Pippard kernel in Fourier space and its local limit

1. Conventions and result

SI units. The metal is isotropic, homogeneous and at zero temperature. Its conduction electrons have density n, mass m, charge −e, Fermi speed v_F and mean free path l. The energy gap is Δ. Three lengths are defined by

λ_L² = m/(μ₀ne²),  ξ₀ = ħv_F/(πΔ),  1/ξ = 1/ξ₀ + 1/l.

Fields are static and the current density j is linear in the vector potential A. The gauge is div A = 0, with A tangential at a surface and vanishing deep below it.

Take A = A(z) â, with â a fixed unit vector normal to the z axis. Then j lies along â, the magnetic field is B = A′(z) along ẑ × â, and Ampère's law reads A″ = −μ₀j. For A ∝ exp(iqz) in the unbounded metal, the kernel K is defined by

μ₀j = −K(q) A.

London's equation is the case K = 1/λ_L².

In the surface problem the metal fills z > 0 and the field at z = 0 is B₀ > 0. The penetration depth for specular reflection is defined by

λ_s = (1/B₀) ∫₀^∞ B dz = −A(0)/B₀.

A constant kernel K = 1/λ² gives A = −B₀λ exp(−z/λ), and hence λ_s = λ.

To be derived, with x = qξ:

K(q) = (ξ/ξ₀) F(x)/λ_L²,  F(x) = (3/(2x³)) [(1 + x²) arctan x − x].  (1)

Local limit, x → 0:

K → 1/λ²,  λ = λ_L √(1 + ξ₀/l).  (2)

Specular surface, to leading order in ε = ξ/λ:

λ_s/λ − 1 ≈ ξ²/(10λ²).  (3)

Dirty limit, l/ξ₀ → 0, with σ_n the normal-state conductivity:

1/(μ₀λ²) → πΔσ_n/ħ.  (4)

Short wavelengths, x → ∞:

K → 3π/(4qξ₀λ_L²).  (5)

2. Route A: Fourier transform of the real-space law

A1. Premise and normalisation

Postulate a nonlocal law of Chambers form. With r′ = r + R R̂, where R̂ is a unit vector,

μ₀j(r) = −C ∫ d³r′ R̂ [R̂·A(r′)] exp(−R/ξ)/R².  (6)

The constant C is taken to be independent of l. It is fixed by requiring London's equation for uniform A and l → ∞.

Write d³r′ = R² dR dΩ, so that the factor R² cancels. For uniform A the angular integral gives (4π/3)A and the radial integral gives ξ. Thus μ₀j = −(4π/3)CξA. For l → ∞ the range ξ becomes ξ₀, so

C = 3/(4πξ₀λ_L²).

A2. Angular integral

Insert the plane wave. Measure the polar angle θ from ẑ and the azimuth φ from â, and put w = cos θ. Then R̂·â = sin θ cos φ.

The components of j normal to â contain cos φ or sin φ cos φ and integrate to zero. The component along â contains cos²φ, which integrates to π. This leaves

K = πC ∫₀^∞ dR exp(−R/ξ) ∫₋₁¹ dw (1 − w²) exp(iqRw).

The sine part of the exponential is odd in w and drops out. Two integrations by parts give, with t = qR,

∫₋₁¹ (1 − w²) cos(tw) dw = 4h(t),  h(t) = (sin t − t cos t)/t³.  (7)

By (7), K is even in q and |h| ≤ 1/3. For q > 0 put p = 1/x. Then

K = 3 I(p)/(qξ₀λ_L²),  I(p) = ∫₀^∞ h(t) exp(−pt) dt.  (8)

A3. Radial integral

Three derivatives with respect to p remove the denominator t³:

−d³I/dp³ = ∫₀^∞ (sin t − t cos t) exp(−pt) dt
= 1/(1 + p²) − (p² − 1)/(1 + p²)²
= 2/(1 + p²)².

Since h is bounded, I and its derivatives vanish as p → ∞. Integrate three times from infinity:

d²I/dp² = arctan(1/p) − p/(1 + p²),

dI/dp = p arctan(1/p) − 1,

I = ½ [(1 + p²) arctan(1/p) − p].

With p = 1/x this is I = [(1 + x²) arctan x − x]/(2x²). Insert it in (8) and use 1/q = ξ/x. The result is (1).

A4. Limits

For x < 1 the arctangent series gives

(1 + x²) arctan x − x = 2x³/3 − 2x⁵/15 + 2x⁷/35 − …,

F = 1 − x²/5 + 3x⁴/35 − ….

So K(0) = ξ/(ξ₀λ_L²). Since ξ₀/ξ = 1 + ξ₀/l, this is (2).

For large x use arctan x = π/2 − 1/x + O(1/x³):

F = 3π/(4x) − 3/x² + O(1/x³).

In the leading term of K the factor ξ in the prefactor cancels the ξ in x. This gives (5), which is independent of l.

The reduced kernel F = λ²K of (1) is plotted against x = qξ on logarithmic axes, where one curve serves for every l. It stays close to the local value 1 for x ≪ 1 and approaches the short-wavelength form 3π/(4x) from below for x ≫ 1. The two limits cross at x = 3π/4, where the full kernel has already fallen to 0.61 of its local value.

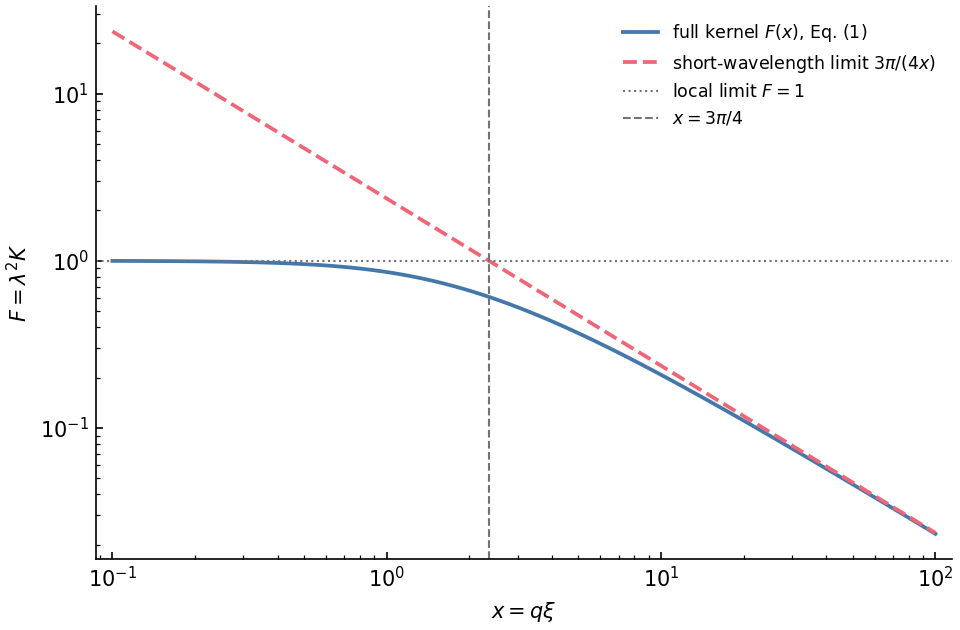

For the dirty limit take the Drude conductivity σ_n = ne²l/(mv_F). With ξ/ξ₀ = l/(ξ₀ + l),

1/(μ₀λ²) = (ne²/m) l/(ξ₀ + l) = σ_n v_F/(ξ₀ + l).

Substitute v_F/ξ₀ = πΔ/ħ:

1/(μ₀λ²) = (πΔσ_n/ħ)/(1 + l/ξ₀).  (9)

The limit l/ξ₀ → 0 is (4).

A5. Specular surface by a mirror image

Premise: the current in z > 0 equals that of an unbounded metal in which the potential is continued evenly, A(−z) = A(z). The slope A′ then jumps by 2B₀ at z = 0, and

A″ = −μ₀j + 2B₀δ(z).

For the transform Ã(q) = ∫ A exp(−iqz) dz this reads −q²Ã = KÃ + 2B₀. Hence Ã = −2B₀/(q² + K). Invert at z = 0:

λ_s = (2/π) ∫₀^∞ dq/(q² + K(q)).

Put u = qλ, so that x = εu and K = F(εu)/λ². Subtract the local value, (2/π) ∫₀^∞ du/(u² + 1) = 1:

λ_s/λ − 1 = (2/π) ∫₀^∞ du [1 − F(εu)]/[(u² + 1)(u² + F(εu))].  (10)

The integral extends beyond the range of the series for F, so a bound valid for all x is needed. From (7) and 0 ≤ 1 − cos y ≤ y²/2,

0 ≤ 1 − 3h(t) ≤ t²/10.

By (8), F(x) = ∫₀^∞ 3h(xy) exp(−y) dy. Integrating the bound with this weight gives

0 ≤ 1 − F(x) ≤ x²/5.

Thus u² + F(εu) lies between 1 + (1 − ε²/5)u² and 1 + u². For ε² < 5 it follows that

1 ≤ λ_s/λ ≤ 1/√(1 − ε²/5).  (11)

For ε ≤ 1 the integrand of (10), divided by ε², is at most u²/[(u² + 1)(5 + 4u²)], which is integrable. By dominated convergence the limit ε → 0 may be taken under the integral:

(λ_s/λ − 1)/ε² → (2/(5π)) ∫₀^∞ u² du/(u² + 1)² = (2/(5π))(π/4) = 1/10.

This is (3).

3. Route B: transport equation on the Fermi sphere

B1. Normal metal

Take a spherical Fermi surface with velocities v_F v̂ and density of states N = 3n/(mv_F²), counting both spins. Write the change of the distribution as Φ(r, v̂) times minus the energy derivative of the Fermi function.

In an electric field E, the linearised static Boltzmann equation with relaxation rate v_F/l, divided by v_F, is

(v̂·∇ + 1/l) Φ = −e v̂·E.

The current is

j = −eNv_F ∫ (dΩ/4π) v̂ Φ.  (12)

For uniform E the solution is Φ = −el v̂·E. The average of a squared component of v̂ is 1/3, so

σ_n = e²Nv_F l/3 = ne²l/(mv_F).

B2. Premise for the superconductor, and uniform response

Keep (12) and make two changes in the transport equation. Add the rate v_F/ξ₀ to the collision rate v_F/l. Replace E by −γA, where γ is a rate independent of l. Then

(v̂·∇ + 1/ξ) Φ = eγ v̂·A.  (13)

For uniform A the solution is Φ = eγξ v̂·A, and (12) gives

j = −(ne²/m)(γξ/v_F) A = −γσ_n (ξ/l) A.

Require London's equation for l → ∞. The first form then fixes

γ = v_F/ξ₀ = πΔ/ħ.

With this γ, the first form is μ₀j = −(ξ/ξ₀)A/λ_L², which is (2). The second form is 1/(μ₀λ²) = (πΔσ_n/ħ)(ξ/l). Since ξ/l = 1/(1 + l/ξ₀), this reproduces (9) and its limit (4).

B3. Reduction to one angle

For A = A(z) â put w = v̂·ẑ and

Φ = eγξ (v̂·â) g(z, w).

The azimuthal average of (v̂·â)² is (1 − w²)/2. Equations (13) and (12) become

g + ξw g′ = A,  μ₀j = −⟨g⟩/λ².  (14)

A prime denotes ∂/∂z, and the bracket is the weighted average

⟨g⟩ = (3/4) ∫₋₁¹ (1 − w²) g dw.

Its moments are ⟨1⟩ = 1, ⟨w²⟩ = 1/5, ⟨|w|³⟩ = 1/8 and ⟨w⁴⟩ = 3/35.

B4. Plane wave

For A ∝ exp(iqz), equation (14) is algebraic: g = A/(1 + ixw). The part of g odd in w averages to zero, so

λ²K = ⟨1/(1 + x²w²)⟩ = (3/2) ∫₀¹ dw (1 − w²)/(1 + x²w²).  (15)

Divide the polynomials:

(1 − w²)/(1 + x²w²) = −1/x² + (1 + 1/x²)/(1 + x²w²).

The last denominator integrates to (arctan x)/x, and

λ²K = (3/2) [(1 + x²)(arctan x)/x³ − 1/x²] = F(x).

This is (1). The form (15) also shows that K is positive and falls monotonically as |q| grows.

Both limits follow from (15) without the closed form. For x < 1 the geometric series gives

F = 1 − ⟨w²⟩x² + ⟨w⁴⟩x⁴ − … = 1 − x²/5 + 3x⁴/35 − ….

For x → ∞ the function x/(1 + x²w²) tends to πδ(w). The weight in the bracket is 3/4 at w = 0, so F → 3π/(4x), which gives (5). The current is then carried by a belt of the Fermi sphere with |w| of order 1/x: the electrons that move nearly parallel to the wave fronts.

B5. Specular surface as a boundary condition

Premise: reflection at z = 0 reverses w and preserves v̂·â. Hence g(0, w) = g(0, −w).

Split g into a part G even in w and a part D odd in w. Equation (14) separates into

G + ξw D′ = A,  D + ξw G′ = 0.

The boundary condition is D(0, w) = 0. Eliminate D:

G − ξ²w² G″ = A,  G′(0, w) = 0.

Put H = G′ and s = ξ|w|. Differentiating once,

H − s²H″ = B,  H(0, w) = 0,  (16)

with H → 0 deep in the metal.

Ampère's law is A″ = ⟨G⟩/λ². Subtract A/λ² from both sides and use G − A = ξ²w²H′:

A″ − A/λ² = ε² ⟨w²H′⟩.  (17)

Multiply by exp(−z/λ) and integrate over z > 0. On the left, two integrations by parts leave

−A′(0) − A(0)/λ = B₀(λ_s/λ − 1).

On the right, one integration by parts leaves no boundary term, because H vanishes at the surface. Therefore

λ_s/λ − 1 = (ε²/(B₀λ)) ⟨w² ∫₀^∞ H exp(−z/λ) dz⟩.  (18)

Solve by iteration for ε < 1. At zeroth order B = B₀ exp(−z/λ), and (16) gives

H = B₀ [exp(−z/λ) − exp(−z/s)]/(1 − s²/λ²),

∫₀^∞ H exp(−z/λ) dz = B₀ [λ/2 − sλ/(λ + s)]/(1 − s²/λ²) = B₀λ/[2(1 + s/λ)²].

This H rises to a single maximum and decays. At the maximum H″ ≤ 0, so (16) gives H ≤ B₀, and ∫₀^∞ |H′| dz ≤ 2B₀. The source in (17) thus has an integrated magnitude of at most 2ε²B₀/5. The next iteration changes B at order ε²B₀, and (18) at order ε⁴.

With s/λ = ε|w|, equation (18) becomes

λ_s/λ − 1 = (ε²/2) ⟨w²/(1 + ε|w|)²⟩ + O(ε⁴).

Expand the denominator and insert ⟨w²⟩ = 1/5 and ⟨|w|³⟩ = 1/8:

λ_s/λ − 1 = ε²/10 − ε³/8 + O(ε⁴).  (19)

The first term is (3). The second lowers λ_s and comes from the term exp(−z/s) in H, a surface layer no thicker than about ξ.

4. What each route assumes

Both routes assume:

• A static, linear response of an isotropic, homogeneous metal at zero temperature, in the gauge div A = 0.
• A single range ξ, with 1/ξ = 1/ξ₀ + 1/l.
• A coupling strength, C or γ, that is independent of l and is fixed by London's equation in the clean, uniform limit.
• The value ξ₀ = ħv_F/(πΔ). It enters (4); results (1), (2), (3) and (5) hold for any positive ξ₀.

Route A assumes in addition:

• The real-space law (6), with its directional factor and its exponential decay.
• The Drude formula for σ_n, as a separate input to (4).
• The even continuation of A as the definition of a specular surface.

It uses no distribution function, and it yields the bound (11) at finite ε.

Route B assumes in addition:

• A spherical Fermi surface, straight trajectories and one relaxation rate.
• The replacement of E by −γA and the added rate v_F/ξ₀ in the transport equation.
• Mirror reflection of each electron at the surface, and an expansion in ε for the half-space.

It derives σ_n from the same transport equation as the kernel, and it yields the cubic term in (19).

The premises of B imply those of A. Integrate (13) along a straight trajectory in the unbounded metal:

Φ(r, v̂) = eγ ∫₀^∞ dR exp(−R/ξ) v̂·A(r − R v̂).

Insert this in (12) and set R̂ = −v̂. The result is (6), with C = μ₀e²Nv_Fγ/(4π) = 3/(4πξ₀λ_L²). A trajectory reflected at z = 0 unfolds into a straight line through the potential A(|z|), which is the mirror premise of A5. The two routes therefore solve the same model, and the range ξ is a postulate of each.

5. A model surface with a short mean free path

Take a model superconductor in place of a baked or nitrogen-doped niobium surface: a specular half-space with uniform l. Assume λ_L = 40 nm, v_F = 3 × 10⁵ m/s and Δ = 1.5 meV, so that ξ₀ = 41.9 nm. Assume in turn l = 2 nm, 5 nm and 20 nm. All numbers below belong to this model.

The conductivity is σ_n = l/(μ₀λ_L²v_F). Let λ_d be the depth given by the dirty-limit formula (4):

λ_d = √(ħ/(μ₀πΔσ_n)) = λ_L √(ξ₀/l).

l (nm) | 2 | 5 | 20
ξ (nm) | 1.91 | 4.47 | 13.5
σ_n (S/m) | 3.32 × 10⁶ | 8.29 × 10⁶ | 3.32 × 10⁷
λ from (2) (nm) | 187 | 123 | 70.4
λ_d (nm) | 183 | 116 | 57.9
ε | 0.0102 | 0.0365 | 0.192
ε²/10 | 1.04 × 10⁻⁵ | 1.33 × 10⁻⁴ | 0.00370
ε²/10 − ε³/8 | 1.02 × 10⁻⁵ | 1.27 × 10⁻⁴ | 0.00281
λ_s/λ − 1 from (10) | 1.02 × 10⁻⁵ | 1.27 × 10⁻⁴ | 0.00297

The local limit and the dirty limit have different small parameters. From (9), λ/λ_d = √(1 + l/ξ₀), so the relative correction to the dirty limit is of first order in l. The leading nonlocal correction is

ε²/10 = ξ³/(10λ_L²ξ₀),

which is of third order in l for l ≪ ξ₀.

At l = 2 nm, λ exceeds λ_d by 2.4 percent, and at l = 5 nm by 5.8 percent. In both cases this is more than a hundred times the nonlocal correction λ_s/λ − 1. For these two mean free paths the local formula (2) gives the model's penetration depth λ_s to better than one part in a thousand.